# Appendix: Slope and shot-noise limit of the Pound–Drever–Hall discriminator

**Conventions.** Fields vary as $e^{+i2\pi\nu t}$ and are scaled so that $|E|^2$ is a power. The laser has frequency $\nu$ and power $P_0$, and its detuning $\delta$ is counted from the nearest cavity resonance, positive above it. A modulator imposes the phase $\beta\sin\Omega t$ with $\Omega=2\pi f_m$. The carrier then has power $P_c=J_0^2P_0$ and each first-order sideband $P_s=J_1^2P_0$, where $J_n$ stands for the Bessel function $J_n(\beta)$. Spectral densities are one-sided. Angle brackets denote an average over one modulation period.

**Premises.** The cavity has two identical lossless mirrors, which makes it impedance matched, and the beam is perfectly matched to the cavity mode. The finesse is high, and all sidebands carrying appreciable power lie many linewidths away from every resonance. The detector receives all the reflected light.

## Problem 1. Reflection near resonance

Each mirror has amplitude reflectivity $r$ and transmissivity $t$, with $r^2+t^2=1$. Reflection has the sign $-$ on the outer side and $+$ on the inner side. Find the reflection coefficient $F$ of a cavity of length $L$ in vacuum, near resonance and far from it.

**Solution.** One round trip multiplies the field by $r^2e^{-i\phi}$, where $\phi=2\pi\delta/\nu_{\rm FSR}$ up to a multiple of $2\pi$ and $\nu_{\rm FSR}=c/2L$. Adding the prompt reflection and the geometric series of leaking fields gives

$$F=-r+\frac{t^2re^{-i\phi}}{1-r^2e^{-i\phi}}=-\frac{r\,(1-e^{-i\phi})}{1-r^2e^{-i\phi}} .$$

The transmitted fraction of the power is

$$\frac{t^4}{|1-r^2e^{-i\phi}|^2}=\frac{1}{1+(2\mathcal F/\pi)^2\sin^2(\phi/2)},\qquad \mathcal F=\frac{\pi r}{1-r^2}.$$

It falls to one half where $\sin(\phi/2)=\pm\pi/2\mathcal F$. For high finesse this means $\phi=\pm\pi/\mathcal F$, so the full width at half maximum is $\delta\nu_c=\nu_{\rm FSR}/\mathcal F$.

For small $\phi$, put $1-e^{-i\phi}\approx i\phi$ and define $x=\mathcal F\phi/\pi=2\delta/\delta\nu_c$. Then $F=-ix/(1+irx)$, and with $r\to1$

$$F=-\frac{ix}{1+ix},\qquad x=\frac{2\delta}{\delta\nu_c}. \tag{1}$$

Within a small fraction of the linewidth, $F\approx-ix$: the reflected carrier vanishes on resonance and changes sign across it. Far from every resonance, $\phi$ stays away from multiples of $2\pi$, and $r\to1$ in the full expression gives $F\to-1$. The sidebands are therefore reflected with a common sign change.

## Problem 2. The error slope

The detected power is multiplied by $2\sin\Omega t$ and averaged. The output is $\varepsilon=\langle2P\sin\Omega t\rangle$, which equals the amplitude of the $\sin\Omega t$ part of $P$. Find $D=d\varepsilon/d\delta$ on resonance.

**Solution.** Write $\theta=\Omega t$. The incident envelope is $\sqrt{P_0}\,e^{i\beta\sin\theta}$, and its period average is the carrier $\sqrt{P_0}\,J_0$. The carrier is multiplied by $-ix$ and all the rest by $-1$, so

$$P=P_0\left|\,-ixJ_0-\left(e^{i\beta\sin\theta}-J_0\right)\right|^2 .$$

The part linear in $x$ is the beat between the leaking carrier and the sidebands,

$$P^{(1)}=2P_0J_0\,x\sin(\beta\sin\theta).$$

The Jacobi–Anger expansion gives $\sin(\beta\sin\theta)=2J_1\sin\theta+2J_3\sin3\theta+\dots$, and the average with $2\sin\theta$ selects the first term. At $x=0$ the power is even in $\theta$ and contributes nothing. Hence $\varepsilon=4P_0J_0J_1x$. For a modulation depth at which $J_0$ and $J_1$ are positive,

$$\varepsilon=D\,\delta,\qquad D=\frac{8\sqrt{P_cP_s}}{\delta\nu_c}. \tag{2}$$

Sidebands of higher order leave this slope unchanged, because their beats with the carrier lie at higher harmonics of $\Omega$.

## Problem 3. The depth of steepest slope

For fixed $P_0$, find the modulation depth that maximises $D$ between $\beta=0$ and the first zero of $J_0$.

**Solution.** The slope is proportional to $J_0J_1$. With $J_0'=-J_1$ and $J_1'=J_0-J_1/\beta$,

$$\frac{d}{d\beta}(J_0J_1)=J_0^2-J_1^2-\frac{J_0J_1}{\beta}=0. \tag{3}$$

This condition has a single root in the interval. To see this, write both functions as products over their positive zeros $j_{n,k}$:

$$J_0=\prod_k\left(1-\frac{\beta^2}{j_{0,k}^2}\right),\qquad J_1=\frac{\beta}{2}\prod_k\left(1-\frac{\beta^2}{j_{1,k}^2}\right).$$

Every factor is positive in the interval and has a concave logarithm, so $\ln(J_0J_1)$ is strictly concave. Since $J_0J_1$ vanishes at both ends, its one stationary point is the maximum.

The root is $\beta^*=$ 1.08. There $J_0^2=$ 0.530 and $J_1^2=$ 0.217, so each first-order sideband has 0.409 times the carrier power. The slope is then 2.71 $P_0/\delta\nu_c$.

## Problem 4. Response to fast frequency fluctuations

The laser frequency now varies about resonance as $\delta(t)=\Delta\cos2\pi ft$, with $\Delta\ll f$ and $f\ll f_m,\nu_{\rm FSR}$. Find the slope at the Fourier frequency $f$.

**Solution.** Integrating the frequency gives the phase $\varphi(t)=(\Delta/f)\sin2\pi ft$, which is small. To first order the carrier envelope is $\sqrt{P_c}\,(1+i\varphi)$, where

$$i\varphi=\frac{\Delta}{2f}\left(e^{i2\pi ft}-e^{-i2\pi ft}\right).$$

The constant part of the carrier is on resonance and is not reflected. The two weak components at $\pm f$ are reflected according to (1), with $x=\pm y$ and $y=2f/\delta\nu_c$. Their sum is

$$\frac{\Delta}{2f}\left(\frac{-iy\,e^{i2\pi ft}}{1+iy}-\frac{iy\,e^{-i2\pi ft}}{1-iy}\right)
=-i\,\frac{2\Delta}{\delta\nu_c}\,{\rm Re}\,\frac{e^{i2\pi ft}}{1+iy}.$$

This has the static form $-ix$, with $x=2\delta/\delta\nu_c$ replaced by a filtered version of itself. The sidebands also acquire the phase $\varphi$, but this common factor does not change their power to first order, and its effect on the beat with the leaking carrier is of second order. The result of Problem 2 therefore holds with the complex slope $D/(1+iy)$, whose magnitude is

$$|D(f)|=\frac{D}{\sqrt{1+(2f/\delta\nu_c)^2}}. \tag{4}$$

The corner lies at half the linewidth, $f=\delta\nu_c/2$. The slope there is smaller than $D$ by the factor $\sqrt2$, and the output lags the frequency by $45^\circ$.

## Problem 5. Shot noise at the mixer output

The detector has quantum efficiency $\eta$, and its photoelectrons form a Poisson process of rate $\eta P(t)/h\nu$. Find the spectral density $S_\varepsilon$ of the output on resonance.

**Solution.** In units of optical power, each photoelectron contributes an impulse of area $h\nu/\eta$. The output averaged over a time $T$ of many whole modulation periods is

$$\varepsilon_T=\frac1T\sum_k\frac{h\nu}{\eta}\,2\sin\Omega t_k ,$$

where $t_k$ are the detection times. Its mean is $\langle2P\sin\Omega t\rangle$, as required. By Campbell's theorem, its variance is the time integral of the squared weight times the rate:

$$\mathrm{var}\,\varepsilon_T=\frac{1}{T^2}\int_0^T\left(\frac{2h\nu}{\eta}\sin\Omega t\right)^2\frac{\eta P}{h\nu}\,dt=\frac{h\nu}{\eta T}\left\langle4P\sin^2\Omega t\right\rangle .$$

White noise of one-sided density $S$, averaged over $T$, has variance $S/2T$. Contributions from separate time windows are independent, so the output noise is white for $f\ll f_m$, with

$$S_\varepsilon=\frac{2h\nu}{\eta}\left\langle4P\sin^2\Omega t\right\rangle. \tag{5}$$

On resonance the carrier is absent and the reflected power is

$$P=P_0\left|e^{i\beta\sin\theta}-J_0\right|^2=P_0\left[1+J_0^2-2J_0\cos(\beta\sin\theta)\right].$$

The averages needed are $\langle\cos(\beta\sin\theta)\rangle=J_0$ and $\langle\cos(\beta\sin\theta)\cos2\theta\rangle=J_2$. With $4\sin^2\theta=2-2\cos2\theta$ they give

$$\langle4P\sin^2\theta\rangle=2P_0\left(1-J_0^2+2J_0J_2\right).$$

Therefore

$$S_\varepsilon=\frac{4\kappa\,h\nu P_s}{\eta},\qquad \kappa=\frac{1-J_0^2+2J_0J_2}{J_1^2}. \tag{6}$$

For small $\beta$, use $J_0\approx1-\beta^2/4$, $J_1\approx\beta/2$ and $J_2\approx\beta^2/8$. The numerator becomes $\beta^2/2+\beta^2/4$ and the denominator $\beta^2/4$, so $\kappa\to3$.

The same value follows from the two first-order sidebands alone. Their power is $4P_s\sin^2\theta$, and $\langle16P_s\sin^4\theta\rangle=6P_s$. A steady power with the same mean, $2P_s$, would give $\langle8P_s\sin^2\theta\rangle=4P_s$. The pulsation of the reflected light thus raises the noise density by the factor $3/2$, because the light is brightest when the mixer weight is largest.

## Problem 6. The shot-limited frequency noise

Express the output noise as an equivalent frequency noise of the laser, and find how it depends on the modulation depth.

**Solution.** Signal and noise refer to the same mixer output, so the equivalent density is $S_\nu=S_\varepsilon/|D(f)|^2$. At low Fourier frequency, (2) and (6) give

$$S_\nu=\frac{4\kappa h\nu P_s}{\eta}\,\frac{\delta\nu_c^2}{64P_cP_s}=\frac{\kappa\,\delta\nu_c^2}{16}\,\frac{h\nu}{\eta P_c}.$$

The sideband power cancels apart from its influence on $\kappa$. With the roll-off (4),

$$\sqrt{S_\nu(f)}=\frac{\sqrt{\kappa}\;\delta\nu_c}{4}\sqrt{\frac{h\nu}{\eta P_c}}\;\sqrt{1+\left(\frac{2f}{\delta\nu_c}\right)^2}. \tag{7}$$

For small modulation depth $\sqrt\kappa\to\sqrt3$. At $\beta^*$ the full expression gives $\kappa=$ 3.06 and $\sqrt\kappa=$ 1.75.

The steepest slope does not give the lowest shot noise. As $\beta\to0$ at fixed $P_0$, the carrier power tends to $P_0$ and the low-frequency noise to $(\sqrt3\,\delta\nu_c/4)\sqrt{h\nu/\eta P_0}$. The noise at $\beta^*$ is 1.39 times this limit. The steeper slope instead reduces the frequency error caused by a fixed offset or a fixed noise added after the mixer, since such a disturbance is divided by $D$.

The modulation depth $\beta$ is varied in the figure at fixed $P_0$, $\delta\nu_c$ and $\eta$; the curves show the slope $D$ relative to its maximum and the low-frequency noise $\sqrt{S_\nu}$ relative to its limit for $\beta\to0$. Up to $\beta^*$ a steeper slope is bought with more shot noise. Beyond it the slope falls while the noise keeps rising, so both become worse.

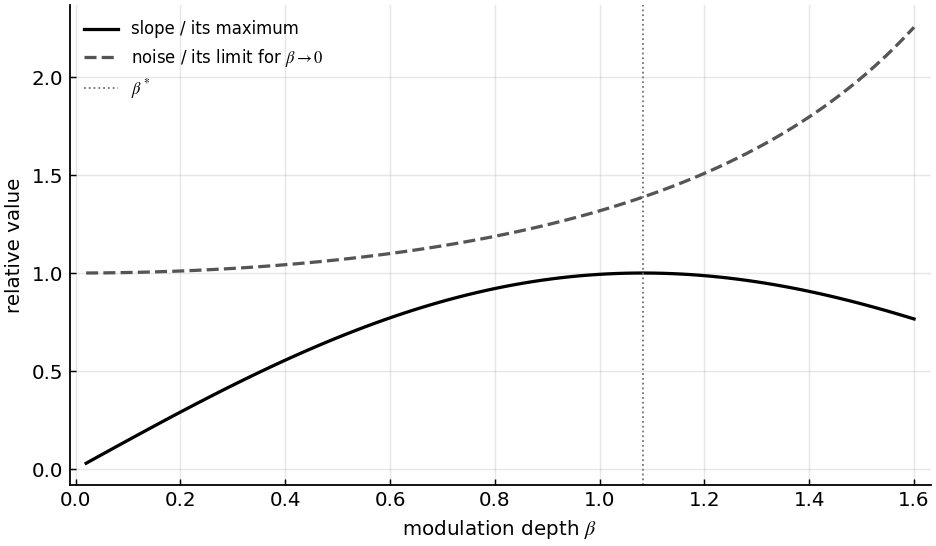

## Problem 7. A 698 nm laser and a ULE cavity

A laser of wavelength 698 nm sends 20 µW onto a cavity with a ULE spacer, length 10 cm and finesse 3 × 10⁵. The mirrors are taken as identical and lossless, with vacuum between them. The modulation frequency is assumed to be 20 MHz and the quantum efficiency 0.8; the depth is $\beta^*$. Find the slope, the shot-limited frequency noise at low frequency and at 10 kHz, and the shot-noise uncertainty of a constant detuning averaged over 1 s.

**Solution.** *Cavity.* The free spectral range is $c/2L=$ 1.50 GHz, and the linewidth is $\delta\nu_c=$ 5.00 kHz. The finesse corresponds to a mirror transmission $1-r^2=$ 1.05 × 10⁻⁵. At the first-order sideband the reflection coefficient differs from $-1$ by 1.25 × 10⁻⁴ in magnitude, which satisfies the premise of fast modulation.

*Slope.* The carrier power is $P_c=$ 10.6 µW, and each first-order sideband has $P_s=$ 4.34 µW. Equation (2) gives

$D=$ 1.09 × 10⁻⁸ W/Hz.

*Noise at low frequency.* The photon energy is $h\nu=$ 2.85 × 10⁻¹⁹ J. Equation (6) gives an output noise density $S_\varepsilon=$ 1.89 × 10⁻²³ W²/Hz. Dividing by $D^2$ and taking the root, or using (7) directly, gives

$\sqrt{S_\nu}=$ 0.400 mHz/√Hz.

*Noise at the higher frequency.* At 10 kHz the ratio $2f/\delta\nu_c$ is 4.00, and the slope is smaller by the factor 4.13. The white output noise then corresponds to 1.65 mHz/√Hz.

*Averaged detuning.* For a constant detuning the slope is $D$, and the variance of the averaged output is $S_\varepsilon/2T$. With $T=$ 1 s the standard deviation of the inferred detuning is

$\sqrt{S_\nu/2T}=$ 0.283 mHz,

which is 5.66 × 10⁻⁸ of the cavity linewidth. These noise figures belong to the model with the assumed quantum efficiency and include shot noise alone. They scale as $\eta^{-1/2}$ and, at fixed modulation depth, as $P_0^{-1/2}$.